An electron bound to a phosphorus donor in silicon can be modelled as a particle in the field of one screened positive charge, with a heavier effective mass along $z$ than along $x$ and $y$. A variational calculation for a single conduction-band valley uses the trial function

$$F\propto\exp\left[-\sqrt{\frac{x^2+y^2}{a^2}+\frac{z^2}{b^2}}\,\right],$$

an ellipsoidal cloud with two adjustable lengths. One choice of $a$ and $b$ gives the largest binding energy, $E_b$. The figure shows how much binding is lost when the lengths are set wrongly. It doesn't show $E_b$ itself, yet $E_b$ can be found from it.

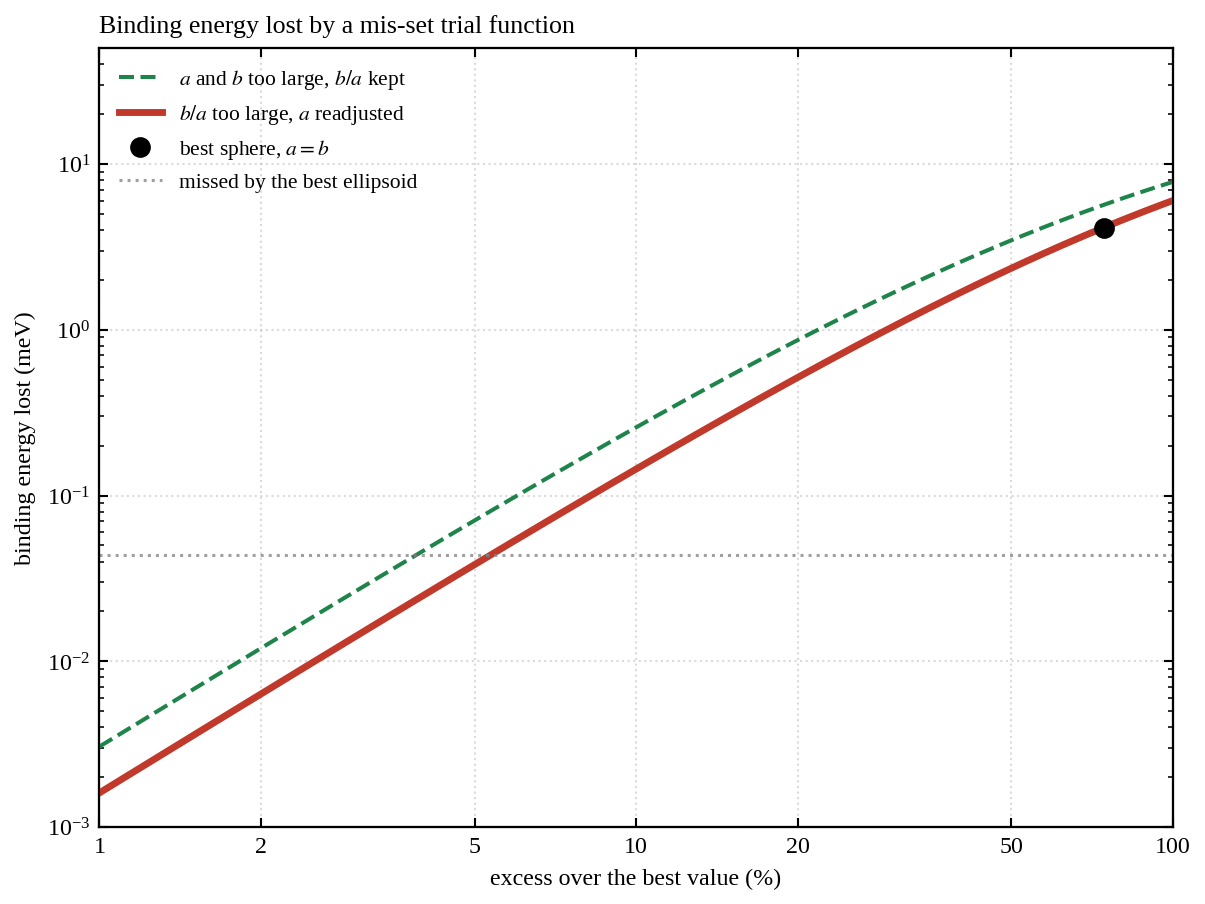

Follow the green dashed curve. Here the whole cloud is enlarged without changing its shape: every length is multiplied by the same factor $\lambda$, so an excess of 20% means $\lambda=1.2$. Kinetic energy contains two derivatives with respect to position, so it falls as $1/\lambda^2$. The Coulomb energy falls as $1/\lambda$. If $T$ and $V$ are their values at the best size, the energy of the enlarged cloud is

$$E(\lambda)=\frac{T}{\lambda^2}+\frac{V}{\lambda}.$$

The best size is at $\lambda=1$, so the slope must vanish there: $-2T-V=0$, or $V=-2T$. The total energy is then $T+V=-T$, which means that $E_b=T$. One unknown remains, and it sets the scale of the entire green curve:

$$\text{loss}=E(\lambda)+E_b=E_b\left(1-\frac1\lambda\right)^2.$$

Now go to the right-hand edge, where the cloud is twice its best size. The bracket equals $\tfrac12$, so the loss is a quarter of the binding energy. Read the height of the green curve there, remembering that the scale is logarithmic, and multiply by four.

A second reading tests the result. At an excess of 20% the bracket is $1-1/1.2=\tfrac16$, so this time the height must be multiplied by 36. The two heights differ by a factor of nine, but both lead to the same binding energy, a little over 30 meV.

The method works because stretching all lengths equally changes each part of the energy by a known power. The red curve has no such simple rule. Along it the cloud changes shape, and the cost depends on how the two masses compete with the attraction. Near the left edge both curves climb by about two decades for each decade along the horizontal axis, as they must close to a smooth minimum: the loss grows as the square of the error. That slope is common to both. Only the green curve has a height that gives $E_b$ directly; for a small fractional excess $\delta$, its loss is close to $E_b\,\delta^2$.

With $E_b$ known, the other marks in the figure become fractions. The black dot is the best that a spherical cloud can do. Divide its height by your $E_b$, and you find that insisting on a sphere costs about 13% of the binding. The grey dotted line marks what even the best ellipsoid misses, judged by a calculation with a much more flexible trial function. Divided by $E_b$, it comes to between one and two parts in a thousand, far less than the uncertainty of your reading. Your estimate therefore serves equally well for the exact ground state of this model.

It doesn't serve for the real donor, whose measured binding energy is roughly 45 meV. A gap that large can't be blamed on the trial function: the grey line is far too low. It has to come from physics left out of the model, such as the coupling between silicon's six valleys and the altered potential close to the phosphorus atom.